Amorphous interlayer thickness at the first crystalline nucleus: nucleation rate from Hf/Si anneals

Problem

An amorphous interlayer grows between hafnium and silicon during an isothermal anneal. From thickness readings at two temperatures, find the growth constant K, the steady nucleation rate J per volume and time, and the activation energies of both. All data below are made up for this exercise and rounded as readings are.

Growth readings, taken in fields that hold no crystalline nucleus (time, thickness):

At 500 °C: 400 s, 4.1 nm; 625 s, 4.9 nm; 900 s, 6.1 nm.
At 580 °C: 25 s, 3.1 nm; 49 s, 4.2 nm; 81 s, 5.6 nm.

Interlayer thickness X at the instant the first nucleus appears, in 12 other fields at each temperature, sorted, in nm:

At 500 °C: 5.2, 6.4, 8.1, 9.0, 9.8, 10.7, 11.3, 12.1, 13.1, 14.1, 15.2, 17.1.
At 580 °C: 1.9, 3.0, 3.2, 3.7, 4.4, 4.5, 5.1, 5.3, 5.5, 6.2, 6.8, 7.1.

Each field has the area S = 1 µm². Every thickness reading has an independent error of mean zero and standard deviation σ = 0.1 nm, rounding included. Times, areas and temperatures are taken as free of error.

Premises

1. The interlayer is flat, starts at zero thickness and follows x² = K t up to the first nucleus. Neither hafnium nor silicon runs out.
2. Nuclei form independently of one another, with the same constant rate J everywhere in the interlayer, including newly grown material.
3. Both K and J follow Arrhenius laws, K ∝ exp(−E_K/kT) and J ∝ exp(−E_J/kT), where T is the absolute temperature and k the Boltzmann constant.

Step 1. The critical thickness

At time t the interlayer in one field has the volume S x. The mean number of nuclei formed by then is the time integral of J S x. Since x² = K t gives dt = 2x dx/K,

N(x) = ∫ J S x′ (2x′/K) dx′ = (2/3) J S x³/K,

with x′ running from 0 to x. Setting N = 1 defines the critical thickness:

x_c = [(3/2) K/(J S)]^(1/3), so that N(x) = (x/x_c)³.

Step 2. From scattered readings to x_c

Independent nuclei obey Poisson statistics, so a field is still free of nuclei at thickness x with probability

P(X > x) = exp[−(x/x_c)³].

The quantity (X/x_c)³ is therefore exponentially distributed with mean 1, and the mean of X³ is x_c³. The estimate is thus an average of cubes:

m = (1/n) Σ X_i³, x_c = m^(1/3), J = (3/2) K/(S m).

Here n is the number of fields at one temperature.

Step 3. The growth constant

Growth reads x = √K · √t, which is linear in √K. With equal reading errors, least squares minimises Σ(x_i − √K √t_i)² and gives

√K = Σ x_i √t_i / Σ t_i.

Step 4. Values

At 500 °C: K = 0.0405 nm²/s, x_c = 12.0 nm, J = 3.54 × 10¹⁰ cm⁻³ s⁻¹.
At 580 °C: K = 0.378 nm²/s, x_c = 5.16 nm, J = 4.12 × 10¹² cm⁻³ s⁻¹.

Let subscripts 1 and 2 denote the lower and the higher temperature, and let D = 1/(kT₁) − 1/(kT₂) = 1.41 eV⁻¹. Then

E_K = ln(K₂/K₁)/D = 1.59 eV,
E_J = ln(J₂/J₁)/D = 3.38 eV.

Define the apparent activation energy A of the critical thickness by x_c ∝ exp(−A/kT). The cube root in x_c gives

A = (E_K − E_J)/3 = −0.598 eV.

The negative sign means that x_c falls as the temperature rises: nucleation speeds up more strongly than growth.

Interlayer thickness x runs along the horizontal axis of the plot of P(X > x) = exp[−(x/x_c)³], with S = 1 µm² and x_c fixed at 12.0 nm for 500 °C and 5.16 nm for 580 °C. Points show the sorted readings, the i-th at height (n − i + 1/2)/n, midway down the step it makes in the observed nucleus-free fraction. They lie near the curves, which cross 1/e at x = x_c, and the curve for the higher temperature falls at smaller thickness.

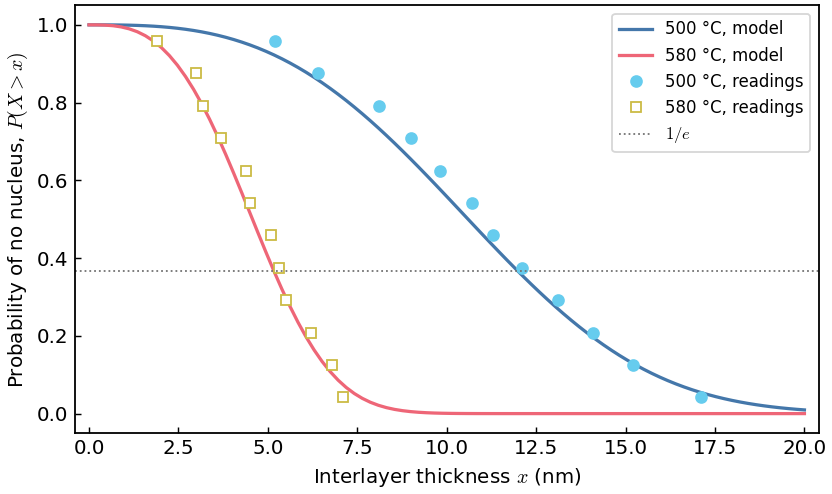

Step 5. How errors carry through

Write u(q) for the standard deviation of q. Taking logarithms of J = (3/2) K/(S m) gives

δ ln J = δ ln K − δ ln m.

Since m = x_c³, a relative error in x_c enters J three times over. Three independent sources contribute.

Growth readings. The variance of √K is σ² Σ t_i/(Σ t_i)² = σ²/Σ t_i. To first order in the reading errors,

u(ln K) = 2σ/√(K Σ t_i),

which is 0.023 at 500 °C and 0.026 at 580 °C.

Chance in nucleation. The sum G = n m/x_c³ of n independent unit exponentials has the density G^(n−1) exp(−G)/(n−1)!. The mean of G^s is therefore Γ(n+s)/Γ(n). The first and second derivatives of its logarithm at s = 0 are the mean and variance of ln G, namely ψ(n) and ψ′(n), where ψ is the digamma function. Hence this source gives

u(ln m) = √ψ′(n) = 0.29.

It also shifts the mean of ln J upwards by ln n − ψ(n) = 0.042. The shift is the same at both temperatures, so it cancels in E_J and A.

Thickness readings at the first nucleus. Since ∂ ln m/∂X_i = 3X_i²/Σ X_j³, these errors add to ln m, to first order, a standard deviation

r = 3σ √(Σ X_i⁴)/Σ X_i³,

which is 0.0077 at 500 °C and 0.018 at 580 °C.

Adding variances,

u²(ln J) = u²(ln K) + ψ′(n) + r².

This gives u(ln J) = 0.30 at 500 °C and 0.30 at 580 °C. At the lower temperature, one standard deviation in ln J multiplies or divides J by 1.34. Chance in nucleation is the largest of the three sources at both temperatures, so more fields reduce the error of J more effectively here than sharper thickness readings.

For the activation energies, errors at the two temperatures are independent:

u(E_K) = √[u²(ln K₁) + u²(ln K₂)]/D = 0.025 eV,
u(E_J) = √[u²(ln J₁) + u²(ln J₂)]/D = 0.30 eV.

E_K and E_J share the errors of K, so their uncertainties must not be combined as if independent to obtain that of A. The direct form A = (1/3) ln(m₂/m₁)/D contains no K and yields

u(A) = (1/3) √[2ψ′(n) + r₁² + r₂²]/D = 0.099 eV.

A shared calibration error acts differently. If every thickness is too large by a factor 1 + ε, K is too large by (1 + ε)² and m by (1 + ε)³, so J is too small by 1/(1 + ε). All three activation energies stay unchanged, because the factor cancels in the ratios.

Step 6. Use in an anneal

Suppose a fraction f = 0.99 of fields of area S must remain free of nuclei at 500 °C. Solving exp[−(x/x_c)³] = f gives

x = x_c (−ln f)^(1/3) = 2.58 nm,

reached after t = x²/K = 165 s. By contrast, at x = x_c the expected fraction of nucleus-free fields is 1/e. Because x_c ∝ S^(−1/3), reducing the field area to one eighth doubles both x_c and this permitted thickness, as long as the premises hold up to the larger thickness.